CRITICAL THICKNESS FOR A DRY HOLE IN A MOLTEN SOLDER FILM

A dry hole in a molten solder film is pulled open by surface tension and pushed shut by gravity. For a wide film of thickness h and a hole much larger than the capillary length ℓ = √(γ/(ρg)), the outcome depends on two thicknesses:

h_r = 2ℓ sin(θ_r/2) and h_a = 2ℓ sin(θ_a/2).

The hole opens for h < h_r, stays as it is for h_r ≤ h ≤ h_a, and closes for h > h_a. The problems below derive this rule, correct it for round holes of finite radius, and apply it to a pool of Sn-Bi solder on oxidised copper.

Premises and symbols
• The solid is flat, horizontal, rigid and inert. The liquid has uniform density ρ and surface tension γ, and the gas has uniform pressure. Gravity is g.
• The film is so wide that its thickness far from the hole stays at h while the hole changes size.
• Contact angles are measured through the liquid. θ_r is the receding angle and θ_a the advancing angle, with 0 < θ_r < θ_a < π.
• The contact line stays pinned while its angle lies between θ_r and θ_a. Below θ_r the liquid withdraws and the hole grows. Above θ_a the liquid advances and the hole shrinks.

PROBLEM 1. The shape of a straight edge

A film at rest ends at a straight, pinned contact line. Find the relation between the thickness h and the contact angle φ at the line.

Solution

Let z be the height above the solid and s the arc length along the liquid surface, starting at the contact line. The inclination ψ is defined by dz/ds = sin ψ. It equals φ at the line and falls to 0 on the flat film, where z = h.

The flat film has no pressure jump across its surface. Hydrostatics then gives the liquid just under the surface at height z an excess pressure ρg(h − z) over the gas. By the Young–Laplace law this equals γ times the curvature, counted positive where the liquid bulges outward:

−γ dψ/ds = ρg(h − z).

Multiply by dz/ds = sin ψ. The left side becomes γ d(cos ψ)/ds. Integration from height z to the flat film gives

γ(1 − cos ψ) = ρg(h − z)²/2.

With 1 − cos ψ = 2 sin²(ψ/2) and z ≤ h, this is

h − z = 2ℓ sin(ψ/2).

At the contact line z = 0 and ψ = φ, so

h = 2ℓ sin(φ/2).

The thickness therefore sets the angle at a pinned straight edge: φ = 2 arcsin(h/(2ℓ)) for h < 2ℓ.

PROBLEM 2. The same edge as a balance of forces

Derive the relation again from the horizontal forces on the liquid, per unit length of contact line. Then find what happens when h ≥ 2ℓ.

Solution

Take the liquid between the contact line and a vertical cut through the flat film, together with its free surface. Count forces as positive when they point away from the dry area. Pressures are measured relative to the gas.

• At the cut, the surface of the film pulls with +γ.
• At the cut, the hydrostatic pressure pushes with −∫ρg(h − z)dz from 0 to h, which is −ρgh²/2.
• At the contact line, the solid holds the end of the liquid surface. The horizontal part of this force is −γ cos φ.

For liquid at rest the pressure on the horizontal solid has no horizontal part, and there is no viscous drag. The net force is

f = γ(1 − cos φ) − ρgh²/2.

Setting f = 0 gives h² = 2ℓ²(1 − cos φ) = 4ℓ² sin²(φ/2), as in Problem 1.

If h ≥ 2ℓ, then ρgh²/2 ≥ 2γ, while γ(1 − cos φ) < 2γ for every φ < π. The net force then points toward the dry area at every such angle. No edge can rest, and the liquid flows in over the dry solid.

PROBLEM 3. Does a large hole open, stay or close?

The rim of a hole with radius much larger than ℓ is treated as a straight edge. Use the two limiting angles to find the fate of the hole.

Solution

For h < 2ℓ, a pinned edge at rest has the angle φ = 2 arcsin(h/(2ℓ)), which increases with h. Compare it with the limits of pinning.

• φ < θ_r means h < 2ℓ sin(θ_r/2) = h_r. The liquid withdraws and the hole opens.
• θ_r ≤ φ ≤ θ_a means h_r ≤ h ≤ h_a. The line stays pinned and the hole keeps its size.
• φ > θ_a means h > 2ℓ sin(θ_a/2) = h_a. The liquid advances and the hole closes.

Films with h ≥ 2ℓ close the hole by Problem 2, and they also satisfy h > h_a.

An opening hole does not come to rest farther out. The wide film keeps its thickness h, so a resting edge at the new position would again have an angle below θ_r.

The critical thickness for opening is thus h_r. A film thicker than h_r does not open the hole, but it has to be thicker than h_a to close it.

PROBLEM 4. The correction for a round hole

The contact line is now a circle of radius R. Find the relation between h and φ to first order in ℓ/R.

Solution

Let r be the distance from the axis of the hole. The surface has a second curvature, around the axis. The liquid lies outside the ring, so this curvature is −sin ψ/r. For a vertical wall it equals −1/r and lowers the liquid pressure by γ/r. The Young–Laplace law becomes

−γ dψ/ds − γ sin ψ/r = ρg(h − z).

Multiply by sin ψ = dz/ds, divide by γ and integrate from the line to the flat film:

1 − cos φ − J = h²/(2ℓ²), where J = ∫(sin ψ/r)dz from z = 0 to z = h.

J is already of first order in ℓ/R, so it can be evaluated with the straight-edge profile. On that profile the inclination decays over a distance of order ℓ, and replacing r by R changes J at second order. From h − z = 2ℓ sin(ψ/2) follows dz = −ℓ cos(ψ/2)dψ, and hence

J = (ℓ/R) ∫ sin ψ cos(ψ/2)dψ from 0 to φ = (4ℓ/(3R)) [1 − cos³(φ/2)].

The result is

h² = 4ℓ² sin²(φ/2) − (8ℓ³/(3R)) [1 − cos³(φ/2)].

Check for small angles. For small slopes, u = h − z obeys (1/r) d(r du/dr)/dr = u/ℓ². The solution that vanishes far away is u = h K₀(r/ℓ)/K₀(R/ℓ), with K₀ and K₁ the modified Bessel functions. Its slope at r = R gives h = ℓφ K₀(R/ℓ)/K₁(R/ℓ), which for large R tends to ℓφ[1 − ℓ/(2R)]. In the result above, 1 − cos³(φ/2) tends to 3φ²/8, so h² = ℓ²φ²(1 − ℓ/R). To first order its root is the same expression.

PROBLEM 5. The smallest hole that opens

A film has h < h_r, so that a very large hole would open. Find the radius that a round hole must exceed to open.

Solution

The derivative of the right side of the result of Problem 4 with respect to φ is

4ℓ² sin(φ/2) cos(φ/2) [1 − (ℓ/R) cos(φ/2)].

It is positive for R > ℓ and 0 < φ < π. At fixed R a thicker film therefore still has a larger angle, and the comparison with θ_r and θ_a works as before. The opening threshold is now

h_r(R)² = h_r² − (8ℓ³/(3R)) [1 − cos³(θ_r/2)],

and the closing threshold h_a(R) follows with θ_a in place of θ_r. Both are lower than for a large hole.

Setting h_r(R) = h gives the critical radius

R_c = 8ℓ³ [1 − cos³(θ_r/2)] / [3(h_r² − h²)].

A hole with R > R_c opens. Its growth raises h_r(R) further above h, so the growth continues. A hole with R < R_c does not open. It closes if h > h_a(R) and otherwise stays pinned. These statements hold for radii at which the first-order result in ℓ/R applies.

PROBLEM 6. A thick Sn-Bi pool on oxidised copper

A wide pool of molten Sn-Bi solder lies on an oxidised copper plate. The model assumes γ = 0.4 N/m, ρ = 8500 kg/m³, θ_r = 90° and θ_a = 130°, and takes g = 9.81 m/s².

(a) Find the two critical thicknesses.
(b) What happens to a large dry hole in pools of thickness 3.0 mm, 3.5 mm and 4.2 mm?
(c) In the 3.0 mm pool, what happens to round holes of radius 25 mm and 40 mm?
(d) How small must the receding angle be to keep large holes from opening in the 3.0 mm pool?

Solution

(a) The capillary length is ℓ = √(γ/(ρg)) = 2.19 mm. The thresholds for large holes are

h_r = 2ℓ sin(θ_r/2) = 3.10 mm,
h_a = 2ℓ sin(θ_a/2) = 3.97 mm.

(b) Compare each thickness with the two thresholds.

• 3.0 mm is below h_r: the hole opens.
• 3.5 mm lies between h_r and h_a: the hole stays pinned.
• 4.2 mm is above h_a: the hole closes.

The middle pool does not heal by itself. With the other parameters unchanged, adding solder until the thickness exceeds h_a closes the hole.

(c) The critical radius in the 3.0 mm pool is R_c = 30.5 mm. This is more than ten capillary lengths, so ℓ/R is below one tenth at the critical radius.

For R = 25 mm the opening threshold is h_r(R) = 2.98 mm, which is below the pool thickness, so the hole does not open. The closing threshold is h_a(R) = 3.84 mm, which is above the pool thickness, so the hole does not close either. It stays pinned.

For R = 40 mm the opening threshold is 3.02 mm, which is above the pool thickness. This hole opens.

The pool thickness h at the opening and closing thresholds is plotted against the hole radius R, with γ = 0.4 N/m, ρ = 8500 kg/m³, θ_r = 90° and θ_a = 130° held fixed. A hole opens below the lower curve, stays pinned between the two curves and closes above the upper one. The horizontal line of the 3.0 mm pool passes from the pinned region into the opening region at R_c.

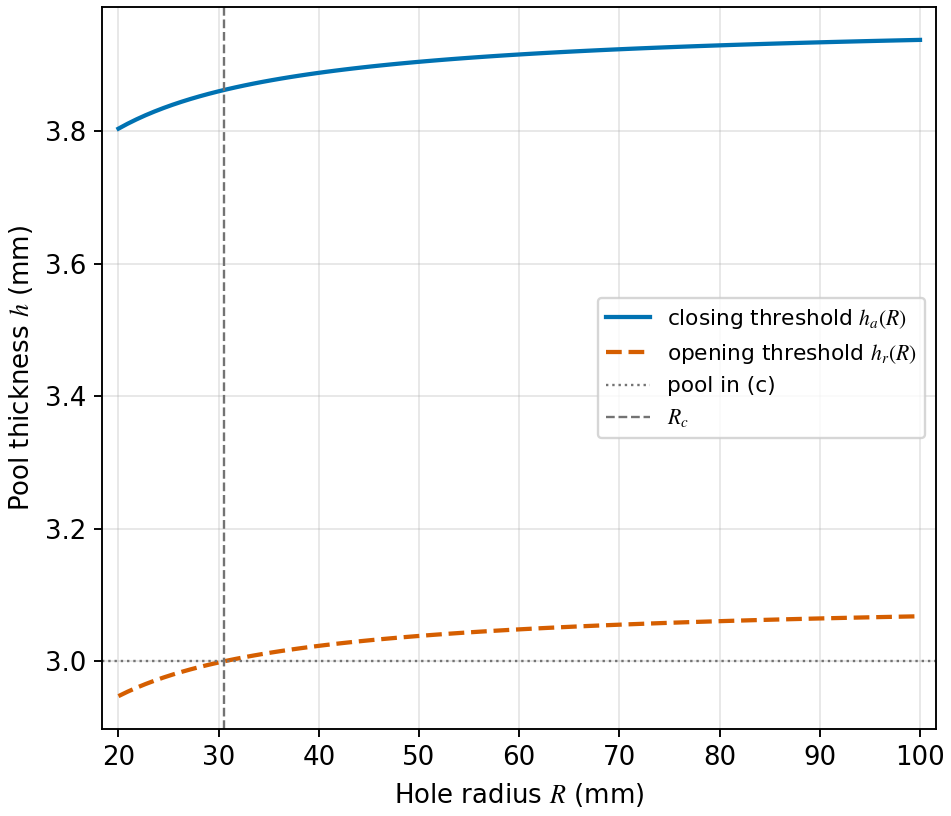

(d) A pinned straight edge of the 3.0 mm pool has the angle

φ = 2 arcsin(h/(2ℓ)) = 86.5°.

A large hole does not open if θ_r is at or below this value. With the other parameters unchanged, a surface treatment that lowers the receding angle from the assumed 90° to this value stops the opening without any added solder.

The thicknesses, radii and angle found here belong to the model with its assumed parameters. For another solder or surface state, insert its γ, ρ, θ_r and θ_a into the same formulas.